\section*{Bond-order conservation and the BEBO barrier of an O--H$\cdots$O bridge}

A hydrogen atom that moves from one oxygen atom to another gives up one bond while it forms a second. The bond energy--bond order (BEBO) model turns this exchange into a reaction path and an energy barrier. The problems below rest on four premises.

\begin{enumerate}
\item The atoms O$_1$, H and O$_2$ lie on a straight line, with H in the middle. The two O--H distances are $r_1$ and $r_2$. The O--O distance is $R=r_1+r_2$ and the asymmetry is $q=r_1-r_2$, so that $q<0$ places H nearer to O$_1$. The nuclei are classical points, and all energies are potential energies, without zero-point motion or tunnelling.
\item A bond of length $r$ has the order given by Pauling's relation,
\begin{equation}
n=\exp\left[-\frac{r-r_0}{b}\right].
\label{eq:pauling}
\end{equation}
Here $r_0$ is the length of a single bond ($n=1$) and $b>0$ is a decay length. Both bonds have the same $r_0$ and $b$.
\item The total bond order is conserved during the transfer:
\begin{equation}
n_1+n_2=1.
\label{eq:cons}
\end{equation}
\item On the path so defined, a bond of order $n$ has the binding energy
\begin{equation}
E=Dn^{p},\qquad 0<n\le 1,
\label{eq:energy}
\end{equation}
counted positive. The single-bond energy $D>0$ and the exponent $p>0$ are the same for both bonds.
\end{enumerate}

\subsection*{Problem 1. From bond orders to lengths}

Find the length of a bond of order $n$, and the change in length when the order is halved. Then express the product and the ratio of $n_1$ and $n_2$ through $R$ and $q$, without using conservation.

\textbf{Solution.} The logarithm of Eq.~\eqref{eq:pauling} gives
\begin{equation}
r=r_0-b\ln n .
\label{eq:length}
\end{equation}
Each halving of the order lengthens the bond by the same amount, $b\ln 2$, and the order tends to zero as the length tends to infinity. Multiplying two exponentials adds the lengths, and dividing them subtracts the lengths:
\begin{equation}
n_1n_2=\exp\left[-\frac{R-2r_0}{b}\right],\qquad
\frac{n_2}{n_1}=\exp\left(\frac{q}{b}\right).
\label{eq:prodratio}
\end{equation}
The O--O distance thus fixes the product of the orders, and the asymmetry fixes their ratio.

\subsection*{Problem 2. The conservation path}

Impose Eq.~\eqref{eq:cons} and find $R$ as a function of $q$.

\textbf{Solution.} Introduce the dimensionless transfer coordinate $t=q/(2b)$. The ratio in Eq.~\eqref{eq:prodratio} is then $n_2/n_1=e^{2t}$. The two numbers with this ratio and with sum one are
\begin{equation}
n_1=\frac{e^{-t}}{2\cosh t},\qquad n_2=\frac{e^{t}}{2\cosh t}.
\label{eq:orders}
\end{equation}
Their product is $1/(2\cosh t)^2$. Setting it equal to the product in Eq.~\eqref{eq:prodratio} and taking the logarithm gives the path:
\begin{equation}
R=r_1+r_2=2r_0+2b\ln\left[2\cosh\frac{r_1-r_2}{2b}\right].
\label{eq:path}
\end{equation}
The separate lengths follow from Eqs.~\eqref{eq:length} and \eqref{eq:orders}:
\begin{equation}
r_{1}=r_0+b\ln\left(1+e^{2t}\right),\qquad
r_{2}=r_0+b\ln\left(1+e^{-2t}\right).
\end{equation}
For $t\to-\infty$, $r_1$ tends to $r_0$ and $r_2$ to infinity: this is an intact O$_1$--H bond far from O$_2$. For $t\to+\infty$ the roles are exchanged. Conservation has reduced two independent lengths to one coordinate, which runs from the separated reactants to the separated products.

\subsection*{Problem 3. The shortest bridge and the position of H}

Show that $R$ is smallest at the symmetric point. For a longer bridge, find the positions of H that conserve the bond order. Does the shorter O--H bond contract or stretch when the bridge is compressed?

\textbf{Solution.} Differentiation of Eq.~\eqref{eq:path} gives
\begin{equation}
\frac{dR}{dt}=2b\tanh t .
\label{eq:dRdt}
\end{equation}
This is negative for $t<0$ and positive for $t>0$, so the minimum lies at $t=0$. There $n_1=n_2=1/2$, each bond has the length $r_0+b\ln2$, and the O--O distance is
\begin{equation}
R_s=2r_0+2b\ln 2 .
\label{eq:Rs}
\end{equation}
No linear bridge shorter than $R_s$ satisfies the premises. Measure the length of a bridge by its excess over this minimum,
\begin{equation}
\delta=R-R_s=2b\ln\cosh t=bt^2+O(t^4).
\label{eq:delta}
\end{equation}
For $\delta>0$ the equation $\cosh t=e^{\delta/2b}$ has two roots of opposite sign. With $\tanh^2t=1-1/\cosh^2t$ they obey
\begin{equation}
s\equiv\tanh|t|=\sqrt{1-e^{-\delta/b}},\qquad |q|=2b\,\mathrm{artanh}\,s .
\label{eq:s}
\end{equation}
Label the shorter bond S and the longer bond L. Equations~\eqref{eq:orders} and \eqref{eq:length} give
\begin{equation}
n_{S}=\frac{1+s}{2},\qquad n_{L}=\frac{1-s}{2},\qquad r_{S,L}=r_0-b\ln n_{S,L}.
\label{eq:SL}
\end{equation}
The H atom sits at $r_1-R/2=q/2$ from the midpoint of the bridge, so its two sites are a distance $|q|$ apart. By Eq.~\eqref{eq:delta} they merge as $|q|\simeq2\sqrt{b\delta}$ when $\delta\to0$.

From $ds/dR=(1-s^2)/(2bs)$ we obtain
\begin{equation}
\frac{dr_S}{dR}=-\frac{1-s}{2s}<0 .
\label{eq:drS}
\end{equation}
Compressing the bridge therefore stretches the shorter bond. The longer bond gains order as it contracts, and the shorter bond has to give up the same amount.

\subsection*{Problem 4. Can H cross between fixed oxygen atoms?}

Hold $R$ at a value above $R_s$ and move H from one site to the other. Is the bond order conserved on the way?

\textbf{Solution.} Insert $r_{1,2}=R/2\pm bt$ into Eq.~\eqref{eq:pauling}, now with $R$ and $t$ independent. The sum of the orders is
\begin{equation}
n_1+n_2=2\exp\left[-\frac{R-2r_0}{2b}\right]\cosh t=e^{-\delta/2b}\cosh t .
\label{eq:deficit}
\end{equation}
It equals one at the two sites and is smaller between them, falling to $e^{-\delta/2b}$ at the midpoint. A crossing at fixed $R>R_s$ thus violates Eq.~\eqref{eq:cons}. On the conservation path the oxygen atoms approach each other by $\delta$, H passes the midpoint at $R=R_s$, and the oxygen atoms move apart again.

\subsection*{Problem 5. The BEBO barrier}

Find the energy of the two bonds along the path, measured from the separated reactants. For which exponents is the symmetric point a barrier, and how high is it?

\textbf{Solution.} The separated reactants have one full bond and hence the energy $-D$. A point on the path has the energy $-Dn_1^p-Dn_2^p$. The difference is
\begin{equation}
V=D\left(1-n_1^p-n_2^p\right)=D\left[1-\frac{2\cosh pt}{(2\cosh t)^p}\right],
\label{eq:V}
\end{equation}
where the second form uses Eq.~\eqref{eq:orders}. It is even in $t$ and vanishes for $t\to\pm\infty$. Differentiate, and use the identity $\sinh pt\cosh t-\cosh pt\sinh t=\sinh[(p-1)t]$:
\begin{equation}
\frac{dV}{dt}=-\frac{2Dp\,\sinh[(p-1)t]}{(2\cosh t)^p\cosh t}.
\label{eq:dVdt}
\end{equation}
For $p>1$ the slope is positive at $t<0$ and negative at $t>0$. The symmetric point is then the maximum of the path, and $n_1=n_2=1/2$ gives its height:
\begin{equation}
V^{\ddagger}=D\left(1-2^{1-p}\right),\qquad p>1 .
\label{eq:barrier}
\end{equation}
The barrier arises because two half bonds bind with $2^{1-p}D$, which is less than the $D$ of one whole bond. For $p=1$ the energy is proportional to the conserved order and the path is flat. For $p<1$ the slope reverses its sign, and the same expression, now negative, is the energy at the bottom of a symmetric well.

The sensitivity of the barrier to the exponent is
\begin{equation}
\frac{dV^{\ddagger}}{dp}=2^{1-p}D\ln2 .
\label{eq:sens}
\end{equation}
To first order in $p-1$ the barrier is $D(p-1)\ln2$. In that limit a given relative error in $p-1$ produces the same relative error in the barrier.

\subsection*{Problem 6. Adding the triplet repulsion}

Equation~\eqref{eq:V} contains no interaction between the two oxygen atoms. The BEBO model adds a repulsion between the end atoms, called the triplet term because the electrons with which they bind H are assigned parallel spins. Assume the form $W=A\exp(-\delta/\rho)$, with a strength $A>0$ and a range $\rho>0$. Express $W$ through the bond orders and find the total barrier for $p>1$.

\textbf{Solution.} Equations~\eqref{eq:prodratio} and \eqref{eq:Rs} give $4n_1n_2=e^{-\delta/b}$, so
\begin{equation}
W=A\,(4n_1n_2)^{b/\rho}=A\,(\cosh t)^{-2b/\rho}.
\end{equation}
This term vanishes for separated partners and is largest at $t=0$, where the bridge is shortest. Since $V$ peaks at the same point, the two heights add:
\begin{equation}
\max_t\,(V+W)=D\left(1-2^{1-p}\right)+A .
\end{equation}
Equation~\eqref{eq:barrier} is therefore the barrier before triplet repulsion, and a lower bound on the barrier with this repulsion included.

\subsection*{Problem 7. The force on the oxygen atoms}

From here on take $1<p\le2$. Since $V$ and $R$ are both even in $t$, $V$ is a function of $R$ for $R\ge R_s$. Find the force $F=-dV/dR$, show that it decreases with $R$, and expand it about $R_s$.

\textbf{Solution.} Divide Eq.~\eqref{eq:dVdt} by Eq.~\eqref{eq:dRdt} and change the sign:
\begin{equation}
F=\frac{Dp}{b}\,\frac{\sinh[(p-1)t]}{(2\cosh t)^p\sinh t}.
\label{eq:F}
\end{equation}
The force is positive, so the two bonds together push the oxygen atoms apart. For $t>0$ its logarithmic derivative is
\begin{equation}
\frac{d\ln F}{dt}=(p-1)\coth[(p-1)t]-\coth t-p\tanh t .
\end{equation}
The function $y\coth y$ increases for $y>0$, because its derivative has the sign of $\sinh 2y-2y$. With $p-1\le1$, the first term on the right is therefore no larger than $\coth t$, and the whole expression is negative. Since $R$ grows with $t$, it follows that $dF/dR<0$.

For small $t$ the ratio of the hyperbolic sines is $(p-1)[1+p(p-2)t^2/6]$ and $(\cosh t)^{-p}$ is $1-pt^2/2$, both to second order. Multiplying them and replacing $t^2$ by $\delta/b$ gives
\begin{equation}
F=F_0\left[1-\frac{p(5-p)}{6}\,\frac{\delta}{b}+O\!\left(\frac{\delta^2}{b^2}\right)\right],\qquad
F_0=\frac{Dp(p-1)}{2^p\,b}.
\label{eq:F0}
\end{equation}
Thus $F_0$ is the largest force on the path. Because $F>0$ at every finite $R$, a bridge of finite length needs a further force to hold it together.

\subsection*{Problem 8. A bridge held in a solid}

Represent the surrounding solid, the host, by a spring of stiffness $K>0$ and natural length $R_h$ between the oxygen atoms. The spring stands for all energy other than $V$, the O--O repulsion included, so $W$ is not added again. Along the conservation path the energy is
\begin{equation}
U(R)=V(R)+\tfrac12K(R-R_h)^2,\qquad R\ge R_s .
\label{eq:U}
\end{equation}
When does H have two wells, and when one? Find the barrier $B$ between two wells along this path, and its response to a change of $R_h$, which represents a strain of the host.

\textbf{Solution.} The slope is $U'=-F+K(R-R_h)$. By Problem 7 the curvature $U''=K-dF/dR$ is positive, so $U$ has a single minimum as a function of $R$. It lies at the end point $R_s$ if $U'(R_s)\ge0$, that is, if
\begin{equation}
R_h\le R_c=R_s-\frac{F_0}{K}.
\label{eq:Rc}
\end{equation}
In this case H has one well, at the centre of the bridge. For $R_h>R_c$ the minimum lies at a distance $R_e>R_s$, fixed by the balance of forces
\begin{equation}
K(R_e-R_h)=F_e,\qquad F_e=F(R_e).
\label{eq:balance}
\end{equation}
This distance corresponds to the two mirror-image sites of Problem 3, and the path between them has its maximum at $R_s$.

Write $\delta_e=R_e-R_s$. In going from a well to the symmetric point, the bond energy rises by
\begin{equation}
\Delta V=V^{\ddagger}-V(R_e)=D\left(n_S^p+n_L^p-2^{1-p}\right),
\label{eq:DV}
\end{equation}
with the orders taken at $R_e$. This is less than $V^{\ddagger}$, since $V(R_e)>0$: the bridge starts part of the way up the BEBO curve. The spring energy changes by
\begin{equation}
\tfrac12K\left[(R_e-R_h-\delta_e)^2-(R_e-R_h)^2\right]=-F_e\delta_e+\tfrac12K\delta_e^2 ,
\end{equation}
where Eq.~\eqref{eq:balance} has been used. The barrier $B=U(R_s)-U(R_e)$ is the sum of the two changes:
\begin{equation}
B=\Delta V-F_e\delta_e+\tfrac12K\delta_e^2 .
\label{eq:B}
\end{equation}

An integration by parts with $U'(R_e)=0$ gives a second form,
\begin{equation}
B=\int_{R_s}^{R_e}(R-R_s)\,U''(R)\,dR .
\end{equation}
The integrand is positive and does not contain $R_h$, so at fixed $K$ the barrier grows steadily with $R_e$. For $\delta_e\ll b$, the curvature at $R_s$ from Eq.~\eqref{eq:F0} gives the leading term
\begin{equation}
B\simeq\frac12\left[K+\frac{p(5-p)F_0}{6b}\right]\delta_e^2 .
\label{eq:Bsmall}
\end{equation}

When $R_h$ changes, the resulting shift of $R_e$ has no first-order effect on $U(R_e)$, because $U'(R_e)=0$. The explicit dependence of the spring energy on $R_h$ remains:
\begin{equation}
\frac{dB}{dR_h}=-K(R_s-R_h)+K(R_e-R_h)=K\delta_e .
\label{eq:strain}
\end{equation}
Compression of the host lowers the barrier, and tension raises it.

\subsection*{Problem 9. From long to short O--H$\cdots$O bridges}

Model the O--H$\cdots$O bridges of hosts such as ice, KH$_2$PO$_4$ or a hydroxylated gate oxide as one family, whose members differ in the O--O distance that the host sets. Assume $r_0$ = 0.95~\AA, $b$ = 0.35~\AA, $D$ = 5~eV, $p$ = 1.1 and $K$ = 3~eV/\AA$^2$. Assume also four equilibrium distances, $R_e$ = 2.75, 2.60, 2.50 and 2.40~\AA. All of these are parameters of a model, and the results belong to that model and not to any of the named materials.

Find (a) the symmetric geometry and the BEBO barrier, (b) the H sites in each bridge, (c) the barriers between the sites, and (d) the response to compression.

\textbf{Solution.} (a) Equation~\eqref{eq:Rs} gives $R_s$ = 2.385~\AA, with two half bonds of 1.193~\AA\ each. Equation~\eqref{eq:barrier} gives $V^{\ddagger}$ = 335~meV before triplet repulsion, which is 6.70 percent of the energy needed to break the bond outright.  By Eq.~\eqref{eq:sens}, $dV^{\ddagger}/dp$ = 3.23~eV.

(b) For each distance, form $\delta_e=R_e-R_s$ and apply Eqs.~\eqref{eq:s} and \eqref{eq:SL}. The longest bridge has $s$ = 0.805, so its shorter bond holds the order 0.902 and its longer bond the order 0.0977. The four geometries are as follows, with lengths in \AA.

\begin{center}
\begin{tabular}{cccccc}
\hline
$R_e$ & $\delta_e$ & $n_S$ & $r_S$ & $r_L$ & $|q|$\\
\hline
2.75 & 0.365 & 0.902 & 0.986 & 1.764 & 0.778\\
2.60 & 0.215 & 0.839 & 1.012 & 1.588 & 0.577\\
2.50 & 0.115 & 0.764 & 1.044 & 1.456 & 0.412\\
2.40 & 0.015 & 0.602 & 1.128 & 1.272 & 0.144\\
\hline
\end{tabular}
\end{center}

From the first row to the last, the shorter bond stretches by 0.142~\AA, in the direction required by Eq.~\eqref{eq:drS}, and the two sites draw together. If the oxygen atoms of the longest bridge were held fixed, Eq.~\eqref{eq:deficit} would leave a total order of 0.594 at the midpoint. To conserve the order, they have to approach each other by 0.365~\AA.

(c) Equation~\eqref{eq:F} gives $F_e$, and Eq.~\eqref{eq:balance} gives the natural length $R_h$ that produces each assumed distance. Equations~\eqref{eq:DV} and \eqref{eq:B} then give the barrier and its parts. Lengths are in \AA\ and energies in meV.

\begin{center}
\begin{tabular}{cccccc}
\hline
$R_e$ & $R_h$ & $\Delta V$ & $F_e\delta_e$ & $K\delta_e^2/2$ & $B$\\
\hline
2.75 & 2.637 & 187.3 & 123.9 & 199.6 & 263.0\\
2.60 & 2.444 & 127.1 & 100.7 & 69.2 & 95.7\\
2.50 & 2.307 & 75.0 & 66.4 & 19.8 & 28.3\\
2.40 & 2.163 & 10.7 & 10.5 & 0.3 & 0.5\\
\hline
\end{tabular}
\end{center}

All four bridges share the same $V^{\ddagger}$, yet shortening $R_e$ from 2.75 to 2.50~\AA\ lowers $B$ by a factor of 9.3. For the shortest bridge, where $\delta_e/b$ = 0.042, the quadratic law \eqref{eq:Bsmall} gives 0.492~meV, against 0.489~meV from the full expression.

The plot below shows the energy $U$ of Eq.~\eqref{eq:U}, measured from its minimum, against the asymmetry $q$ for the four bridges, with $p$ = 1.1 and $K$ = 3~eV/\AA$^2$ held fixed and $R$ following the conservation path. As the bridge shortens, the two wells draw together and the barrier at $q=0$ falls from 263~meV for $R_e$ = 2.75~\AA\ to 28.3~meV for $R_e$ = 2.50~\AA. For $R_e$ = 2.40~\AA\ the barrier is too small to be seen on this scale, and the two wells look like a single well with a flat bottom.

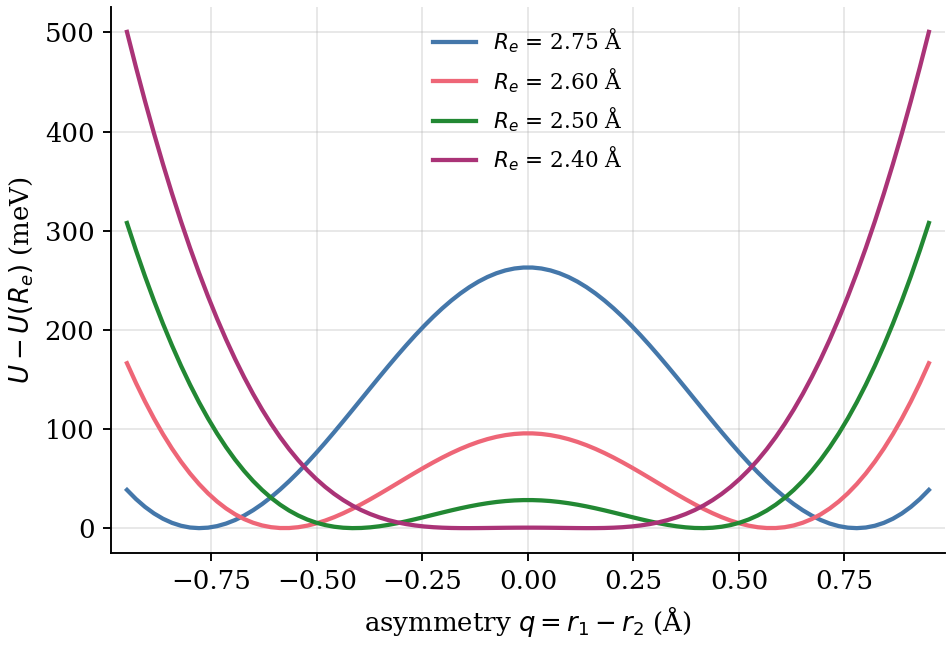

(d) By Eq.~\eqref{eq:strain}, the barrier falls at a rate of 1.09~eV per \AA\ of reduction in $R_h$ for the longest bridge, and at 0.0444~eV per \AA\ for the shortest. The limiting force of Eq.~\eqref{eq:F0} is $F_0$ = 0.733~eV/\AA, so Eq.~\eqref{eq:Rc} gives $R_c$ = 2.141~\AA. Reducing the natural length of the shortest bridge by a further 0.022~\AA\ reaches this threshold. The two wells then merge, the barrier vanishes, and H sits midway between oxygen atoms 2.385~\AA\ apart, with the bond order $1/2$ to each.